\section*{Photo-induced corrosion of metal contacts: how dissolution follows the light}

Two lines of the same metal, one wired to the p side and one to the n side of a p-n junction, are wetted by the same liquid. The lit junction drives a current $I$, counted positive when it leaves the p-side metal into the liquid and returns through the n-side metal. The p-side metal is then the anode and dissolves.

\textbf{Premises and conventions.}
\begin{itemize}
\item The junction has ideality $m$, dark saturation current $I_0$ and photocurrent $I_{ph}$. Series resistance, shunts and the ohmic drop in the liquid are set to zero.
\item $V$ is the potential of the p side minus that of the n side, and $V_T=kT/e$.
\item Both electrode reactions are limited by charge transfer. The Tafel slopes $b_a$ (dissolution) and $b_c$ (reduction) are voltages per factor $\exp(1)$ in current. A slope per decade is $\ln 10$ times larger.
\end{itemize}

\subsection*{Problem 1. The voltage of a loaded junction}

Find the junction voltage when the circuit draws $I$.

\paragraph{Solution.} The photocurrent less the forward diode current flows into the circuit:
\begin{equation}
I=I_{ph}-I_0\left[\exp\left(\frac{V}{mV_T}\right)-1\right].
\label{eq:diode}
\end{equation}
Solving for the voltage gives
\begin{equation}
V=mV_T\ln\left(1+\frac{I_{ph}-I}{I_0}\right).
\label{eq:voltage}
\end{equation}
For $I\ll I_{ph}$ and $I_{ph}\gg I_0$ this is the open-circuit value $mV_T\ln(I_{ph}/I_0)$, which grows with the logarithm of the light.

\subsection*{Problem 2. The current that the electrodes pass}

In the dark both lines sit at the same mixed potential, where dissolution and reduction balance at currents $I_p$ on the p-side line and $I_n$ on the n-side line. Find $I$ for a given $V$ in the Tafel regime.

\paragraph{Solution.} Let light raise the p-side metal by $\eta_p$ and lower the n-side metal by $\eta_n$, both relative to the mixed potential. Then $V=\eta_p+\eta_n$, and the same net current crosses both surfaces:
\begin{align}
I&=I_p\left[\exp\left(\frac{\eta_p}{b_a}\right)-\exp\left(-\frac{\eta_p}{b_c}\right)\right],\label{eq:p}\\
I&=I_n\left[\exp\left(\frac{\eta_n}{b_c}\right)-\exp\left(-\frac{\eta_n}{b_a}\right)\right].\label{eq:n}
\end{align}
The first term of (\ref{eq:p}) is the dissolution current of the p-side metal. The second is the reduction that takes place on that same metal. In the Tafel regime the second term in each bracket is much smaller than the first and is dropped. Dissolution current and circuit current then coincide, and
\begin{equation}
V=b_a\ln\frac{I}{I_p}+b_c\ln\frac{I}{I_n}.
\end{equation}
With $B=b_a+b_c$, solving for $I$ gives
\begin{equation}
I=I_*\exp\left(\frac{V}{B}\right),\qquad I_*=I_p^{\,b_a/B}\,I_n^{\,b_c/B}.
\label{eq:tafel}
\end{equation}
The two slopes add because the two electrodes share the voltage in series.

\subsection*{Problem 3. The sublinear law}

Join the junction to the electrodes and find how $I$ depends on $I_{ph}$ when $I\ll I_{ph}$.

\paragraph{Solution.} Insert (\ref{eq:voltage}) into (\ref{eq:tafel}):
\begin{equation}
I=I_*\left(1+\frac{I_{ph}-I}{I_0}\right)^{s},\qquad s=\frac{mkT}{e(b_a+b_c)}.
\label{eq:implicit}
\end{equation}
For $I\ll I_{ph}$ and $I_{ph}\gg I_0$ the bracket becomes $I_{ph}/I_0$, so
\begin{equation}
I\simeq I_*\left(\frac{I_{ph}}{I_0}\right)^{s}\propto I_{ph}^{\,mkT/[e(b_a+b_c)]}.
\label{eq:power}
\end{equation}
The junction takes the logarithm of the light and the electrodes exponentiate it again with a different voltage scale. The exponent is the ratio of the two scales. The law is sublinear when $mkT/e<b_a+b_c$, which is assumed from here on.

\subsection*{Problem 4. The cap and the linear regime}

Show that $I$ stays below $I_{ph}$, and find where the power law gives way to a linear one.

\paragraph{Solution.} \emph{Cap.} By (\ref{eq:p}) and (\ref{eq:n}), $\eta_p$ and $\eta_n$ have the sign of $I$, and so has $V$. If $I\le 0$, then $V\le 0$, and (\ref{eq:diode}) would give $I\ge I_{ph}>0$, a contradiction. Hence $I>0$, $V>0$ and, by (\ref{eq:diode}), $I<I_{ph}$. This holds outside the Tafel regime too. The total dissolution current there is $I$ plus the reduction on the same metal, so it stays below $I_{ph}+I_p$.

\emph{Crossover.} Set $J=I_{ph}+I_0$ and $f=I/J$. Equation (\ref{eq:implicit}) becomes, without further approximation,
\begin{equation}
f=\kappa(1-f)^{s},\qquad \kappa=\frac{I_*}{J}\left(\frac{J}{I_0}\right)^{s}.
\label{eq:f}
\end{equation}
For $0<f<1$ the left side rises with $f$ and the right side falls, so there is one solution. Two limits follow.
\begin{itemize}
\item Slow kinetics, $\kappa\ll1$: since $f<\kappa$, also $f>\kappa(1-\kappa)^s$. Hence $f\to\kappa$, which is the power law (\ref{eq:power}).
\item Fast kinetics, $\kappa\gg1$: from (\ref{eq:f}), $1-f=(f/\kappa)^{1/s}<\kappa^{-1/s}$. Hence $I\to J\simeq I_{ph}$ for $I_{ph}\gg I_0$, which is linear in the light.
\end{itemize}
If $I_p$ and $I_n$ grow far beyond $I_{ph}$, the Tafel form no longer applies. Then (\ref{eq:p}) and (\ref{eq:n}) with $I<I_{ph}$ force $\eta_p,\eta_n\to0$, and (\ref{eq:diode}) again gives $I\to I_{ph}$.

Differentiating the logarithm of (\ref{eq:f}) at fixed $I_*$, $I_0$ and $s$ gives the local exponent
\begin{equation}
\frac{d\ln I}{d\ln J}=\frac{s}{1-(1-s)f},
\label{eq:local}
\end{equation}
which runs from $s$ at $f\to0$ to 1 at $f\to1$. The boundary $\kappa=1$ lies at
\begin{equation}
J_\times=I_*\left(\frac{I_*}{I_0}\right)^{s/(1-s)},\qquad \kappa=\left(\frac{J}{J_\times}\right)^{-(1-s)}.
\label{eq:cross}
\end{equation}
Brighter light lowers $\kappa$ and moves a given pair of lines towards the sublinear regime.

The plot below shows the solution of (\ref{eq:f}) with both axes in units of $J_\times$, at fixed $I_*$ and $I_0$ and for $s=$ 0.424, the exponent of the model contacts in Problem 5. The current follows the linear limit in weak light and the power law in strong light. The two limits cross at $\kappa=1$, where the full solution lies below both.

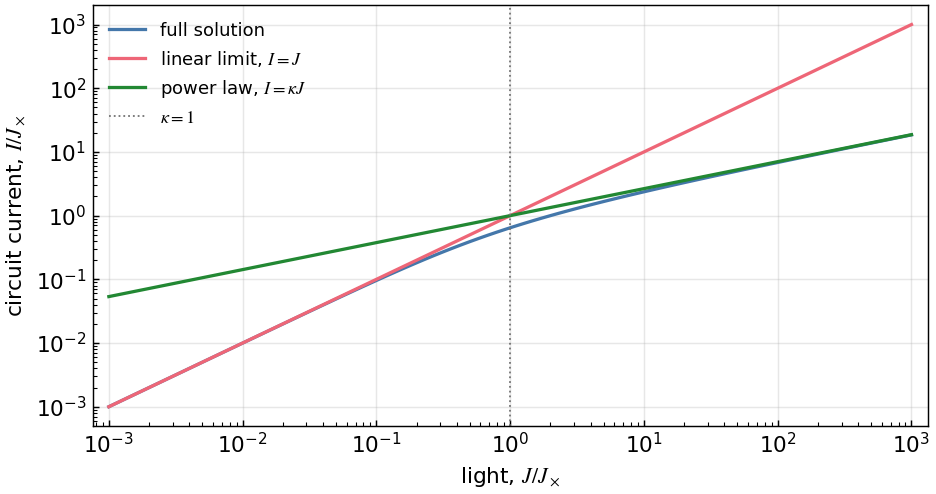

\subsection*{Problem 5. Cobalt contacts in room light during unloading}

A wafer with bare cobalt contacts waits wet for 30 s at 295 K while it is unloaded in room light. The contacts on one p-side region expose 10⁻⁷ cm$^2$ and those on the n side 2 × 10⁻⁷ cm$^2$. Find the dissolution current, the effect of dimming the light by a factor of 10, and the change when the exposed areas are 200 times larger.

\paragraph{Model.} All electrical and electrochemical parameters are assumed, so the results belong to this model:
\begin{itemize}
\item junction: assumed $m=$ 1.5, $I_0=$ 10⁻¹³ A and, in room light, $I_{ph}=$ 5 × 10⁻⁹ A;
\item electrodes: assumed $b_a=$ 30 mV, $b_c=$ 60 mV, and an assumed dark dissolution current density of 10⁻⁵ A/cm$^2$ on both lines;
\item each cobalt atom is assumed to leave as a doubly charged ion.
\end{itemize}

\paragraph{Solution.} \emph{Regime.} The exponent is $s=$ 0.424. The areas give $I_*=$ 1.59 × 10⁻¹² A, and (\ref{eq:cross}) puts the crossover at 1.21 × 10⁻¹¹ A. The photocurrent is 413 times larger, with $\kappa=$ 0.0311, so the contacts are in the sublinear regime.

\emph{Current.} Equation (\ref{eq:f}) gives $I=$ 1.53 × 10⁻¹⁰ A, a fraction 0.0307 of the photocurrent, at a junction voltage of 411 mV. The power law (\ref{eq:power}) alone gives 1.55 × 10⁻¹⁰ A. The Tafel premise is checked by solving (\ref{eq:diode}), (\ref{eq:p}) and (\ref{eq:n}) together with all terms kept. The dissolution current is then 1.53 × 10⁻¹⁰ A, which agrees with $I$ to within one part in a thousand.

\emph{Loss of metal.} During the wait, $It/(2e)$ atoms leave the p-side contacts, or 1440 atoms per nm$^2$ of exposed surface.

\emph{Dimming.} With a tenth of the photocurrent, (\ref{eq:f}) gives 0.363 times the former dissolution current. The pure power law gives $10^{-s}=$ 0.377. Removing nine tenths of the light thus removes less than two thirds of the damage rate.

\emph{Larger areas.} With both areas 200 times larger and the same junction and light, $I_*$ grows by the same factor and $\kappa=$ 6.22. The power law would now predict 3.11 × 10⁻⁸ A, more than the photocurrent supplies. Equation (\ref{eq:f}) gives instead $I=$ 4.94 × 10⁻⁹ A, a fraction 0.987 of $I_{ph}$, and the local exponent (\ref{eq:local}) is 0.983. The same light that acts sublinearly on the small contacts acts almost linearly on the large ones, because their kinetics can pass nearly the whole photocurrent.